# Margin comments on the peak temperature under a moving EUV slit

**The result.** A thin wafer of thickness $d$ moves at speed $v$ under a narrow line that deposits the power $P_1$ per unit length. The chuck removes heat with conductance $h$ per area. The peak steady temperature rise is

$$\theta_0=\frac{P_1}{S},\qquad S=\sqrt{(\rho c\,d\,v)^2+4\kappa d h},$$

with density $\rho$, specific heat $c$ and thermal conductivity $\kappa$.

## Comments on the derivation

**Beside "steady".** The state is steady in the frame of the line, which lies at $x=0$ while the wafer moves towards $+x$. The rise $\theta$ is counted from the common temperature of the chuck and the incoming wafer. The premises are constant material parameters, a temperature uniform across the thickness and along the line, a wafer unbounded in $x$, and heat loss to the chuck alone. The heat balance of a strip is then

$$\rho c\,d\,v\,\theta'=\kappa d\,\theta''-h\theta+P_1\,\delta(x).$$

**Beside "peak".** Away from the line, bounded solutions are exponentials:

$$\theta=\theta_0e^{ax}\ (x<0),\qquad \theta=\theta_0e^{-bx}\ (x>0),\qquad a,b=\frac{S\pm\rho c\,d\,v}{2\kappa d},$$

with the upper sign for $a$. Both rates are positive for $h>0$, so $\theta$ rises up to the line and falls behind it. The peak is at $x=0$.

**Beside the square root.** Integrate the balance across $x=0$. Since $\theta$ is continuous, the transport term contributes nothing, and the jump in slope carries the source:

$$\kappa d\,(a+b)\,\theta_0=P_1 .$$

Because $a+b=S/(\kappa d)$, this is the stated result.

**Beside $h$.** In the steady state all the heat leaves through the chuck. The product $ab=h/(\kappa d)$ confirms it:

$$h\theta_0\left(\frac1a+\frac1b\right)=h\theta_0\,\frac{S}{h}=P_1 .$$

The share that leaves downstream of the line is $a/(a+b)=(1+\rho c\,d\,v/S)/2$, which is more than half. That heat leaves the wafer after the peak has passed.

**Beside "narrow".** Spread $P_1$ evenly over a slit of width $w$. The equation is linear, so the contributions of its strips add. At distance $s$ from the upstream edge,

$$\theta(s)=\frac{\theta_0}{w}\left[\frac{1-e^{-bs}}{b}+\frac{1-e^{-a(w-s)}}{a}\right].$$

The derivative vanishes where $bs=a(w-s)$, that is, at $s=aw/(a+b)$. Both exponents then equal $u=abw/(a+b)=hw/S$, and the peak is

$$\theta_w=\theta_0\,\frac{1-e^{-u}}{u}.$$

"Narrow" therefore means $hw\ll S$.

## The question

A model wafer moves at 0.05 m/s to give a high-dose resist its exposure. The assumed parameters are $d=$ 0.8 mm, $\rho c=$ 1.6 × 10⁶ J/(m³ K), $\kappa=$ 150 W/(m K), $h=$ 1000 W/(m² K) and $P_1=$ 50 W/m. The absorbed heat per area is $Q=P_1/v=$ 100 mJ/cm², and the resist dose is taken as proportional to $Q$.

How does the peak respond to each of these changes, made one at a time from the same starting state?

- **A.** The speed doubles at fixed $P_1$.
- **B.** The speed doubles at fixed $Q$, so $P_1$ doubles too.
- **C.** The chuck conductance $h$ doubles.
- **D.** The wafer is thinned to $d/2$.
- **E.** The line becomes a slit of assumed width 2 mm at fixed $P_1$.

## Prediction by reasoning

One number ranks the two terms under the root, the chuck's share

$$\beta=\frac{4\kappa d h}{S^2}.$$

Here $S=$ 67.6 W/(m K), $\theta_0=$ 0.739 K and $\beta=$ 0.105. Thus $\beta<1/5$, and transport by the moving wafer is the larger term.

**B first: up, by less than a fifth.** At fixed $Q$ the peak is $Qv/S$. For $h\to0$ it becomes $Q/(\rho c\,d)$, whatever the speed: conduction along the wafer does not lower this peak by itself. With $h>0$, a faster scan brings the peak closer to that value from below. The ceiling lies a factor $1/\sqrt{1-\beta}<6/5$ above the starting peak.

**A: down, to between 1/2 and 3/5.** This is case B with half the power, so its factor is half of B's. The opposite signs of A and B come from what is held fixed. In A the resist receives half its dose.

**C: down, by less than a tenth.** Doubling $h$ doubles the smaller term alone. $S^2$ grows by the factor $1+\beta<6/5$, and the peak keeps more than $\sqrt{5/6}>9/10$ of its value.

**D: up, by a factor between 9/5 and 2.** Thinning divides the transport term in $S^2$ by 4 and the chuck term by 2. Hence $S^2$ falls to $(1+\beta)/4$ of its value, which lies between 1/4 and 3/10.

**E: down, by less than $u/2$.** The inequality $1-e^{-u}>u-u^2/2$ gives this bound for $u>0$. With $u=$ 0.0296, the loss is below 1/40.

## Prediction by calculation

Inserting each change into $S$, and dividing the new peak by the old one, gives:

| Change | Factor on the peak | Value | New peak in K |
|---|---|---|---|
| A: $v\to2v$, fixed $P_1$ | $1/\sqrt{4-3\beta}$ | 0.521 | 0.385 |
| B: $v\to2v$, fixed $Q$ | $2/\sqrt{4-3\beta}$ | 1.04 | 0.770 |
| C: $h\to2h$ | $1/\sqrt{1+\beta}$ | 0.951 | 0.703 |
| D: $d\to d/2$ | $2/\sqrt{1+\beta}$ | 1.90 | 1.41 |
| E: line → slit | $(1-e^{-u})/u$ | 0.985 | 0.728 |

All five signs and bounds agree with the reasoning.

The plot below shows the line-source peak $\theta_0$ against the speed for cases A and B, with either $P_1=$ 50 W/m or $Q=$ 100 mJ/cm² held fixed and $d$, $\rho c$, $\kappa$ and $h$ at their starting values. The curves cross at the starting speed of 0.05 m/s. Beyond it the peak at fixed $P_1$ keeps falling, while the peak at fixed $Q$ levels off just below its ceiling $Q/(\rho c\,d)$.

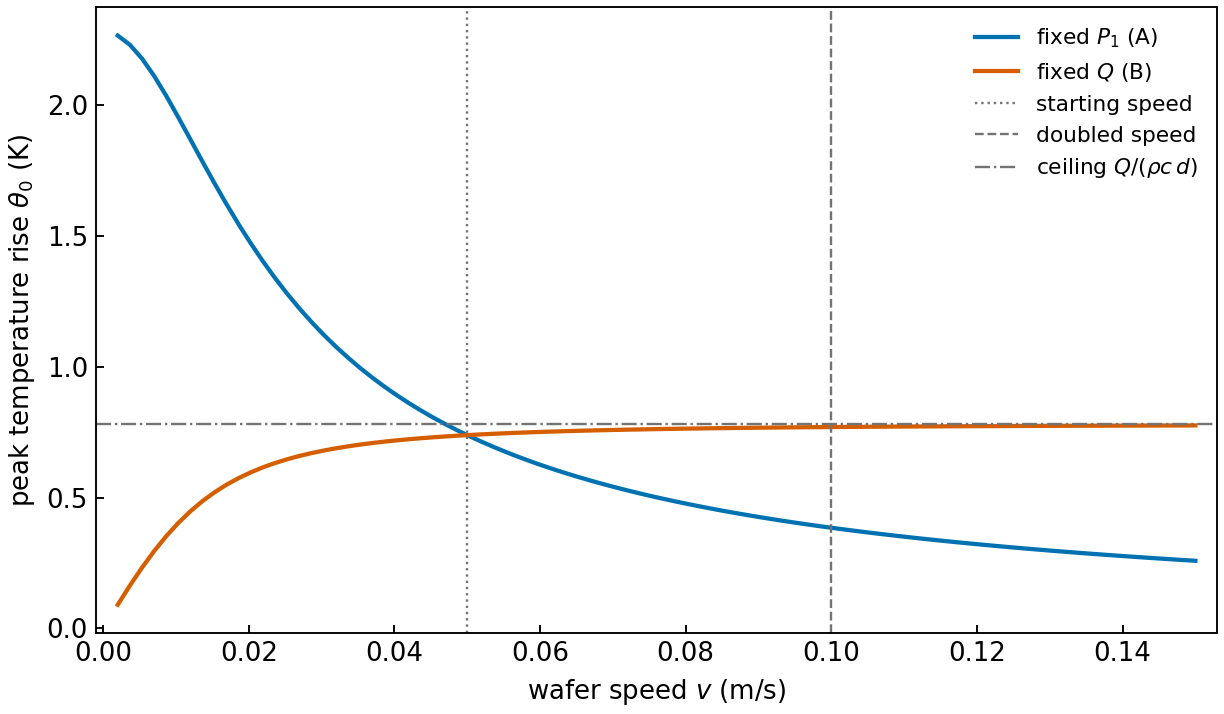

**Beside row C.** The downstream share of the heat loss is 97.3 percent in the starting state. Most of the chuck's work is therefore done behind the line.

**Beside row D: can better cooling undo the thinning?** After thinning, transport supplies $(1-\beta)/4$ of the old $S^2$. The chuck term must supply the remaining $(3+\beta)/4$, but at the old $h$ it supplies $\beta/2$. The conductance must therefore grow by the factor

$$\frac{h'}{h}=\frac{3+\beta}{2\beta},$$

which is 14.8 here. Halving the thickness removes more from the large transport term than a doubled conductance can return through the small chuck term.